# Complex quasiparticle poles from the left and right eigenvectors of $h+\Sigma(z)$

An electron placed in an orbital can leave it by escaping into a continuum or by exciting other electrons. The one-particle Green's function $G(z)$, a matrix that depends on a complex energy $z$, describes both processes through a self-energy $\Sigma(z)$. We derive the eigenvector expansion of $G$, locate the poles that give a damped state its energy and lifetime, and calculate their residues. A model of a shape resonance then puts numbers to each step.

## 1. Premises and the Green's function

**Premise 1.** A system of $N$ electrons has a Hermitian, time-independent Hamiltonian $H$. It is at zero temperature, in a nondegenerate ground state $|0\rangle$ of energy $\mathcal E_0$.

**Premise 2.** We follow a finite set of $M$ orthonormal spin orbitals. The operator $a_i^\dagger$ adds an electron to orbital $i$, and $a_i$ removes one, with $a_ia_j^\dagger+a_j^\dagger a_i=\delta_{ij}$. The vectors $Ha_i^\dagger|0\rangle$ and $Ha_i|0\rangle$ have finite norm.

An asterisk denotes the complex conjugate and a dagger the conjugate transpose. A prime denotes $d/dz$. A number added to a matrix stands for that number times the unit matrix, and $\omega$ is a real energy unless a path of integration is deformed.

For $\operatorname{Im}z\neq0$ the Green's function is the $M\times M$ matrix

$$G_{ij}(z)=\langle0|a_i\,\frac{1}{z-(H-\mathcal E_0)}\,a_j^\dagger|0\rangle+\langle0|a_j^\dagger\,\frac{1}{z+(H-\mathcal E_0)}\,a_i|0\rangle .\tag{1}$$

The first term propagates an added electron, the second a hole. Insert a complete set of eigenstates $|\mu\rangle$ of $H$, with energies $\mathcal E_\mu$, into each term, and define

- for states with $N+1$ electrons, $\omega_\mu=\mathcal E_\mu-\mathcal E_0$ and $X_{\mu j}=\langle\mu|a_j^\dagger|0\rangle$;
- for states with $N-1$ electrons, $\omega_\mu=\mathcal E_0-\mathcal E_\mu$ and $X_{\mu j}=\langle0|a_j^\dagger|\mu\rangle$.

Both terms then take the same form, the Lehmann representation:

$$G_{ij}(z)=\sum_\mu\frac{X_{\mu i}^*X_{\mu j}}{z-\omega_\mu},\qquad\text{or}\qquad G(z)=X^\dagger(z-\Omega)^{-1}X .\tag{2}$$

Here $\Omega$ is the diagonal matrix of the real energies $\omega_\mu$, and sums include integrals over continua. Completeness and the anticommutation rule give

$$(X^\dagger X)_{ij}=\langle0|a_ia_j^\dagger+a_j^\dagger a_i|0\rangle=\delta_{ij}.$$

The $M$ columns of $X$ are therefore orthonormal. Equation (2) says that $G$ is an $M\times M$ block of the inverse of $z-\Omega$, where $\Omega$ is Hermitian.

## 2. The Dyson equation and the sign of the self-energy

Complete the columns of $X$ to an orthonormal basis, and collect the added columns in $Y$. In this basis $\Omega$ has the blocks

$$h=X^\dagger\Omega X,\qquad W=Y^\dagger\Omega X,\qquad D=Y^\dagger\Omega Y,$$

where $h$ and $D$ are Hermitian. Write $K=Y^\dagger(z-\Omega)^{-1}X$ for the block of the inverse that lies below $G$. Multiplying $z-\Omega$ into the first block column of its inverse gives two equations:

$$(z-h)G-W^\dagger K=1,\qquad -WG+(z-D)K=0 .$$

For nonreal $z$ the Hermitian $D$ has no eigenvalue equal to $z$, so the second equation gives $K=(z-D)^{-1}WG$. Substitution into the first yields the Dyson equation,

$$G(z)=\big[z-h-\Sigma(z)\big]^{-1},\qquad \Sigma(z)=W^\dagger(z-D)^{-1}W .\tag{3}$$

In this convention $h$ contains every energy-independent term, including the static mean field. The self-energy $\Sigma$ contains the coupling to everything else: to orbitals outside the chosen set and to many-electron excitations.

Let $D$ have orthonormal eigenvectors $|\nu\rangle$ and real eigenvalues $d_\nu$. Expanding $(z-D)^{-1}$ in them gives

$$\Sigma(z)=\int\frac{\rho(\omega)}{z-\omega}\,d\omega,\qquad \rho(\omega)=\sum_\nu W^\dagger|\nu\rangle\langle\nu|W\,\delta(\omega-d_\nu).\tag{4}$$

We call the Hermitian matrix $\rho$ the coupling density. Its integral, $W^\dagger W$, is finite by Premise 2. For any vector $|e\rangle$ in the orbital space,

$$\langle e|\rho(\omega)|e\rangle=\sum_\nu\big|\langle\nu|W|e\rangle\big|^2\,\delta(\omega-d_\nu)\ \ge\ 0 .\tag{5}$$

The values that the integral (4) takes off the real axis define the **physical sheet**. Where $\rho$ is smooth, the identity $1/(x\pm i0)=\mathrm P(1/x)\mp i\pi\delta(x)$, with $\mathrm P$ the principal value, gives the limits from above and below:

$$\Sigma(\omega\pm i0)=\mathrm P\!\int\frac{\rho(\tilde\omega)}{\omega-\tilde\omega}\,d\tilde\omega\ \mp\ i\pi\rho(\omega).\tag{6}$$

The two limits differ wherever $\rho\neq0$. Such a stretch of the real axis is a **branch cut**.

## 3. Left and right eigenvectors

Define the effective Hamiltonian

$$F(z)=h+\Sigma(z).$$

Equation (4) gives $F(z)^\dagger=F(z^*)$, which in general differs from $F(z)$. We therefore cannot assume that the eigenvalues of $F$ are real or that its eigenvectors are orthogonal.

**Premise 3.** At each $z$ where the eigenvector expansion is used, the $M$ eigenvalues $E_n(z)$ of $F(z)$ are distinct.

The right eigenvectors are the columns that satisfy

$$F(z)\,|R_n(z)\rangle=E_n(z)\,|R_n(z)\rangle .$$

Eigenvectors that belong to distinct eigenvalues are linearly independent, so the matrix $R$ with these columns is invertible. With $E$ the diagonal matrix of the eigenvalues, the eigenvalue equations read $FR=RE$. Multiply by $R^{-1}$ from both sides to obtain $R^{-1}F=ER^{-1}$. Row $n$ of $R^{-1}$, which we write as $\langle L_n|$, is thus a left eigenvector:

$$\langle L_n(z)|\,F(z)=E_n(z)\,\langle L_n(z)| .$$

The two identities $R^{-1}R=1$ and $RR^{-1}=1$ become

$$\langle L_m(z)|R_n(z)\rangle=\delta_{mn},\qquad \sum_n|R_n(z)\rangle\langle L_n(z)|=1 .\tag{7}$$

The first relation is **biorthonormality** and the second is completeness. In both, all vectors are taken at the same $z$. The row $\langle L_n|$ need not be the conjugate transpose of $|R_n\rangle$.

Multiplying $|R_n\rangle$ by a nonzero number divides $\langle L_n|$ by that number. The projector

$$P_n(z)=|R_n(z)\rangle\langle L_n(z)|$$

is therefore independent of the scaling, and (7) gives $\operatorname{Tr}P_n=1$.

Now $(z-F)P_n=(z-E_n)P_n$. Applying $z-F$ to $\sum_nP_n/(z-E_n)$ gives $\sum_nP_n$, which is the unit matrix by (7). That sum is thus the inverse in the Dyson equation:

$$G(z)=\sum_{n=1}^{M}\frac{|R_n(z)\rangle\langle L_n(z)|}{z-E_n(z)} .\tag{8}$$

This is the biorthonormal representation of $G$. A denominator vanishes when

$$z=E_n(z),\tag{9}$$

which is the **quasiparticle equation**. It is nonlinear, because the matrix whose eigenvalue we seek depends on the energy we seek.

## 4. The physical sheet has no nonreal root

Take a point $z$ on the physical sheet with $\operatorname{Im}z\neq0$. Let $|e\rangle$ be a right eigenvector of $F(z)$ with eigenvalue $E_n$, scaled to unit length, and let $\langle e|$ be its ordinary conjugate transpose. Then

$$E_n(z)=\langle e|h|e\rangle+\int\frac{\langle e|\rho(\omega)|e\rangle}{z-\omega}\,d\omega .$$

The first term is real because $h$ is Hermitian. In the second term the numerator is real, and

$$\operatorname{Im}\frac{1}{z-\omega}=-\frac{\operatorname{Im}z}{|z-\omega|^2}.$$

Hence

$$\operatorname{Im}E_n(z)=-c\,\operatorname{Im}z,\qquad c=\int\frac{\langle e|\rho(\omega)|e\rangle}{|z-\omega|^2}\,d\omega\ \ge0,\tag{10}$$

where the inequality follows from (5). Subtracting from $\operatorname{Im}z$,

$$\operatorname{Im}\big[z-E_n(z)\big]=(1+c)\,\operatorname{Im}z\neq0 .\tag{11}$$

Equation (9) therefore has **no nonreal root on the physical sheet**. When $z$ lies below the real axis, every eigenvalue lies on or above it, and the reverse holds for $z$ above the axis. The proof used one eigenvector at a time, so it does not need Premise 3. It agrees with (2), whose singularities all lie at real energies.

## 5. Continuation through the cut

The retarded Green's function in time $t$ is built from the values just above the real axis:

$$G^{\mathrm R}(t)=\frac1{2\pi}\int e^{-i\omega t/\hbar}\,G(\omega+i0)\,d\omega .\tag{12}$$

For $t>0$ the exponential decays in the lower half-plane, so we want to move the path downward. Cauchy's theorem allows this if the integrand is continued analytically. By (6), the physical-sheet function below the cut is not that continuation, since it jumps at the axis.

**Premise 4.** On an open interval $J$ of the cut, $\rho(\omega)$ is analytic. It extends to an analytic matrix function $\rho(z)$ in a simply connected region $U$ of the lower half-plane that borders on $J$.

Start with $z$ above $J$. In (4), bend the part of the integration path that runs along $J$ down into $U$, keeping its ends fixed. The integral is unchanged, because the integrand is analytic between the two paths. The point $z$ can now move through $J$ into $U$ without meeting the path, and the integral stays analytic in $z$. We call the result $\Sigma^{\mathrm{II}}(z)$, the self-energy on the **second sheet**.

With $z$ between the axis and the bent path, the bent path minus the original path is a counterclockwise loop around $z$. By Cauchy's formula,

$$\oint\frac{\rho(\omega)}{z-\omega}\,d\omega=-2\pi i\,\rho(z).$$

Therefore

$$\Sigma^{\mathrm{II}}(z)=\Sigma(z)-2\pi i\,\rho(z),\qquad z\in U,\tag{13}$$

where $\Sigma(z)$ is the physical-sheet value at the same point. Equations (6) and (13) give $\Sigma^{\mathrm{II}}(\omega-i0)=\Sigma(\omega+i0)$ on $J$, so the two pieces join without a jump.

Set $F^{\mathrm{II}}=h+\Sigma^{\mathrm{II}}$. By Cramer's rule, each element of $G^{\mathrm{II}}=(z-F^{\mathrm{II}})^{-1}$ is a ratio of analytic functions, so $G^{\mathrm{II}}$ continues $G$ and can have poles. The derivation of (7) and (8) used matrix algebra and Premise 3. Both equations therefore hold on the second sheet, with the eigenvalues and eigenvectors of $F^{\mathrm{II}}$.

Repeat the argument of Section 4 with a unit right eigenvector $|e\rangle$ of $F^{\mathrm{II}}$. The extra term in (13) changes (11) to

$$\operatorname{Im}\big[z-E_n^{\mathrm{II}}(z)\big]=(1+c)\operatorname{Im}z+2\pi\operatorname{Re}\langle e|\rho(z)|e\rangle ,$$

with $c$ given by the integral in (10) for this vector. For $\operatorname{Im}z<0$ the two terms can cancel. We define a **damped quasiparticle** as a root

$$z_q=E_n^{\mathrm{II}}(z_q),\qquad z_q=\varepsilon_q-\tfrac{i}{2}\Gamma,\qquad\Gamma>0 .\tag{14}$$

Its energy is $\varepsilon_q$ and its width is $\Gamma$. At such a root the cancellation requires

$$\frac\Gamma2=\frac{2\pi\operatorname{Re}\langle e|\rho(z_q)|e\rangle}{1+c}.\tag{15}$$

The width is thus tied to the coupling density, continued to the complex energy of the root.

## 6. The residue

From here on, eigenvalues and eigenvectors near $z_q$ are those of $F^{\mathrm{II}}$, and we drop their sheet label. By Premise 3, $E_n$ is a simple zero of the characteristic polynomial. The implicit function theorem then makes $E_n(z)$ analytic near $z_q$, and the eigenvectors can be chosen analytic too.

**Premise 5.** The root is simple: $E_n'(z_q)\neq1$.

Taylor expansion of the denominator in (8) gives

$$z-E_n(z)=\big[1-E_n'(z_q)\big](z-z_q)+O\big((z-z_q)^2\big).$$

Every other denominator equals $E_n(z_q)-E_m(z_q)$ at the root, which is nonzero by Premise 3. Consequently

$$G^{\mathrm{II}}(z)=\frac{Z\,|R_n(z_q)\rangle\langle L_n(z_q)|}{z-z_q}+\text{terms analytic at }z_q,\qquad Z=\frac1{1-E_n'(z_q)} .\tag{16}$$

The residue of the matrix is $ZP_n(z_q)$. Since $\operatorname{Tr}P_n=1$, the residue of its trace is $Z$.

To find $E_n'$, differentiate the right eigenvalue equation, noting that $h$ is constant:

$$\Sigma^{\mathrm{II}\,\prime}|R_n\rangle+F^{\mathrm{II}}|R_n'\rangle=E_n'|R_n\rangle+E_n|R_n'\rangle .$$

Multiply from the left by $\langle L_n|$. The terms with $|R_n'\rangle$ cancel, because $\langle L_n|F^{\mathrm{II}}=E_n\langle L_n|$. With $\langle L_n|R_n\rangle=1$ we obtain

$$E_n'(z)=\langle L_n(z)|\,\Sigma^{\mathrm{II}\,\prime}(z)\,|R_n(z)\rangle .\tag{17}$$

The same steps apply on the physical sheet at a real $z$ in an interval where $\rho=0$. There $F$ is Hermitian, so we may take $|R_n\rangle=|e\rangle$ and $\langle L_n|=\langle e|$. Differentiating (4) gives

$$E_n'(z)=-\int\frac{\langle e|\rho(\omega)|e\rangle}{(z-\omega)^2}\,d\omega\ \le0 .\tag{18}$$

A root in such an interval is an undamped state with a real weight $0<Z\le1$. At a second-sheet root, (17) is not of this form, and $Z$ is in general **complex**.

Equations (8), (11), (14) and (16) are the result. Under Premises 1 to 5, $G$ has a biorthonormal expansion, its quasiparticle equation has no nonreal root on the physical sheet, and a root reached through the cut is a pole with residue $ZP_n$.

## 7. What the pole and its residue mean

**Decay in time.** In (12), push the part of the path that lies over $J$ down past $z_q$. The path leaves behind a clockwise loop around the pole, which contributes $-2\pi i$ times the residue. For $t>0$,

$$G^{\mathrm R}(t)=-i\,Z\,P_n(z_q)\,e^{-i\varepsilon_qt/\hbar}\,e^{-\Gamma t/2\hbar}+\text{the remaining contributions}.$$

The squared modulus of the pole term decays as $e^{-t/\tau}$, with lifetime

$$\tau=\hbar/\Gamma .\tag{19}$$

**Line shape.** The spectral function is the density of states projected on the chosen orbitals:

$$A(\omega)=-\frac1\pi\operatorname{Im}\operatorname{Tr}G(\omega+i0).$$

Write $Z=|Z|e^{i\varphi}$ with $|\varphi|<\pi$, and set $x=\omega-\varepsilon_q$ and $\gamma=\Gamma/2$. The pole contributes $Z/(x+i\gamma)$ to the trace, and so

$$A_{\mathrm{pole}}(\omega)=\frac{|Z|}{\pi}\,\frac{\gamma\cos\varphi-x\sin\varphi}{x^2+\gamma^2}.\tag{20}$$

For $\varphi=0$ this is a Lorentzian of full width $\Gamma$ at half maximum. For $\varphi\neq0$ it is asymmetric and turns negative in one tail. The complete $A$ is nonnegative by (2), so the pole term alone is then not a probability density.

Setting the derivative of (20) to zero gives $x^2\sin\varphi-2\gamma x\cos\varphi-\gamma^2\sin\varphi=0$. The root $x=\gamma\cot(\varphi/2)$ makes (20) negative and is the minimum. The root $x=-\gamma\tan(\varphi/2)$ makes it positive and is the maximum, which therefore lies at

$$\omega_{\mathrm{pole}}=\varepsilon_q-\frac\Gamma2\tan\frac\varphi2 .\tag{21}$$

The phase of the residue displaces the peak from the quasiparticle energy.

## 8. Illustration: a model of the $^2P$ shape resonance of electron–Mg scattering

Consider a slow electron that meets a Mg atom, for example a sputtered atom in a process plasma. In a shape resonance the electron is held temporarily behind its centrifugal barrier. We model the atom as a spherical target of zero spin, so an electron with angular momentum $l=1$ forms a $^2P$ state with it. The three orbital orientations and two spin directions give identical blocks of $G$, and we treat one block. All parameters below are assumed, so the results are those of the model and not measured properties of Mg.

### The model

Take $M=2$, with an inner p orbital 1 and an outer p orbital 2, both empty in the ground state. The zero of energy is the ground-state atom plus a free electron at rest. Orbital 1 couples with strength $u$ to one configuration of energy $\Delta$, made of the electron and an excited atom. Orbital 2 couples with strength $v$ to the p-wave continuum:

$$h=\begin{pmatrix}h_1&b\\ b&h_2\end{pmatrix},\qquad \rho(\omega)=\begin{pmatrix}u^2\,\delta(\omega-\Delta)&0\\0&v^2\,w(\omega)\end{pmatrix}.$$

A free p wave of wave number $k$, normalized per unit energy, varies with the radius $a$ as $k^{1/2}j_1(ka)$, where $j_1$ is a spherical Bessel function. Since $j_1(ka)\to ka/3$ for small $k$, its squared coupling to a localized orbital starts as $k^3\propto\omega^{3/2}$. We assume a form with this threshold behavior and a cutoff energy $\Lambda$:

$$w(\omega)=\frac{8\sqrt\Lambda}{3\pi}\,\frac{\omega^{3/2}}{(\omega+\Lambda)^3}\quad(\omega>0),\qquad w(\omega)=0\quad(\omega\le0).$$

The prefactor makes its integral equal to one. Premise 4 holds on the interval $0<\omega<\Delta$, with $U$ the quadrant $\operatorname{Re}z>0$, $\operatorname{Im}z<0$.

| Assumed parameter | Symbol | Value (eV) |
|---|---|---|
| Inner orbital energy | $h_1$ | 1.5 |
| Outer orbital energy | $h_2$ | 3 |
| Coupling between the orbitals | $b$ | 1 |
| Coupling to the excited configuration | $u$ | 1 |
| Energy of that configuration | $\Delta$ | 5 |
| Coupling to the continuum | $v$ | 3 |
| Continuum cutoff | $\Lambda$ | 2 |

### The self-energy on both sheets

Equation (4) gives $\Sigma_{11}=u^2/(z-\Delta)$ and $\Sigma_{22}=v^2S(z)$, where $S$ is the integral of $w(\omega)/(z-\omega)$. Put $\omega=\Lambda p^2$ and $z=\Lambda\kappa^2$, choosing $\operatorname{Im}\kappa>0$ on the physical sheet. The integrand is even in $p$, so

$$S=\frac{8}{3\pi\Lambda}\int_{-\infty}^{\infty}\frac{p^4\,dp}{(1+p^2)^3(\kappa^2-p^2)} .$$

Close the path in the upper half of the $p$ plane. The simple pole at $p=\kappa$ contributes $-8i\kappa^3/[3\Lambda(1+\kappa^2)^3]$. The triple pole at $p=i$ contributes $-(1+6\kappa^2-3\kappa^4)/[3\Lambda(1+\kappa^2)^3]$. The sum simplifies because $1+6\kappa^2+8i\kappa^3-3\kappa^4=(1-3i\kappa)(1+i\kappa)^3$:

$$S=-\frac{1-3i\kappa}{3\Lambda(1-i\kappa)^3},\qquad \frac{dS}{dz}=-\frac{1}{\Lambda^2(1-i\kappa)^4}.\tag{22}$$

This is a rational function of $\kappa$. Passing down through the cut takes $\kappa$ from the first quadrant into the fourth. At a point $z$ in $U$, the second sheet thus has $\kappa=\sqrt{z/\Lambda}$ with the principal square root, and the physical sheet has the opposite sign. The difference is $S(\kappa)-S(-\kappa)=-2\pi i\,w(z)$, as (13) requires.

### Eigenvalues and eigenvectors

With $F_{11}=h_1+\Sigma_{11}$ and $F_{22}=h_2+\Sigma_{22}$, the eigenvalues are

$$E_\pm=\frac{F_{11}+F_{22}}2\pm\sqrt{\frac{(F_{11}-F_{22})^2}{4}+b^2},\tag{23}$$

again with the principal root. The first row of the eigenvalue equation fixes the ratio $r=(E_--F_{11})/b$ of the components of $|R_-\rangle$. Since $F$ equals its transpose, the left eigenvector is proportional to the transposed right one, without complex conjugation:

$$|R_-\rangle=\begin{pmatrix}1\\ r\end{pmatrix},\qquad \langle L_-|=\frac{(1,\ r)}{1+r^2}.$$

The other pair is $|R_+\rangle=(-r,\ 1)^{\mathsf T}$ and $\langle L_+|=(-r,\ 1)/(1+r^2)$, and together they satisfy (7). Equations (17) and (22) give

$$E_-'=-\frac1{1+r^2}\left[\frac{u^2}{(z-\Delta)^2}+\frac{r^2v^2}{\Lambda^2(1-i\kappa)^4}\right].\tag{24}$$

At threshold the lower eigenvalue is $E_-(0)$ = 0.395 eV, which is positive. By (18), neither eigenvalue falls as $z$ moves down the negative real axis. Equation (9) thus has no root at negative energy, and the model has no bound state there.

On the real axis, Cramer's rule gives $\operatorname{Tr}G=(2\omega-F_{11}-F_{22})/d$, with $d=(\omega-F_{11})(\omega-F_{22})-b^2$. For $0<\omega<\Delta$, $F_{11}$ is real and $\operatorname{Im}F_{22}=-\pi v^2w$, so

$$A(\omega)=v^2w(\omega)\,\frac{(\omega-F_{11})^2+b^2}{|d|^2}.\tag{25}$$

This function has a low-energy maximum at $\omega_{\max}$ = 0.213 eV.

### The pole

We solve (14) by Newton's method,

$$z_{j+1}=z_j+\frac{E_-(z_j)-z_j}{1-E_-'(z_j)},$$

starting from $\omega_{\max}$ and using $\kappa=\sqrt{z/\Lambda}$, which carries the iteration onto the second sheet. It converges to

$z_q$ = (0.174 − 0.0917 $i$) eV.

The resonance energy is $\varepsilon_q$ = 0.174 eV, the width is $\Gamma$ = 0.183 eV, and the lifetime (19) is $\tau$ = 3.59 fs. The table compares the two sheets at this same complex energy.

| Quantity at $z_q$ | Physical sheet | Second sheet |
|---|---|---|
| $\kappa$ | −0.304 + 0.0754 $i$ | 0.304 − 0.0754 $i$ |
| $\Sigma_{22}$ (eV) | −1.61 + 0.306 $i$ | −1.94 − 0.168 $i$ |
| $E_-$ (eV) | 0.350 + 0.148 $i$ | 0.174 − 0.0917 $i$ |

On the physical sheet $E_-$ lies above the real axis while $z_q$ lies below it, as (10) demands. On the second sheet $E_-$ equals $z_q$.

At the root, $r$ = −1.12 − 0.0957 $i$. The ordinary overlap of the two right eigenvectors, each scaled to unit length, has modulus $2|\operatorname{Im}r|/(1+|r|^2)$ = 0.0846. They are not orthogonal, so the left eigenvectors in (8) differ from their conjugate transposes.

Equation (24) gives $E_-'(z_q)$ = −0.330 − 1.37 $i$, and (16) gives the residue

$Z$ = 0.366 − 0.376 $i$,

with modulus 0.525 and phase $\varphi$ = −45.7 degrees.

The maximum of the full spectral function (25) lies 39 meV above $\varepsilon_q$. By (21), the phase of $Z$ puts the maximum of the pole term 39 meV above $\varepsilon_q$. In this model the complex residue thus accounts, to within a tenth, for the displacement of the spectral peak from the quasiparticle energy.

A peak to the right of $\varepsilon_q$, with a steep rise and a slow fall, is common to the full spectral function (25) and the pole term (20), plotted for the assumed parameters, whereas the Lorentzian with the same $|Z|$ and $\Gamma$ but $\varphi=0$ is symmetric about $\varepsilon_q$. The pole term lies below the full curve and turns negative below 0.084 eV. The remaining contributions to $G$ supply a smooth background that keeps $A$ nonnegative down to threshold.

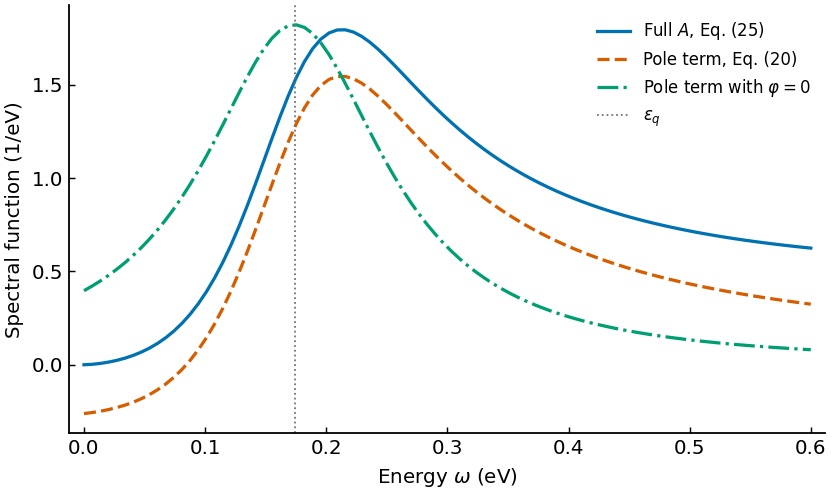

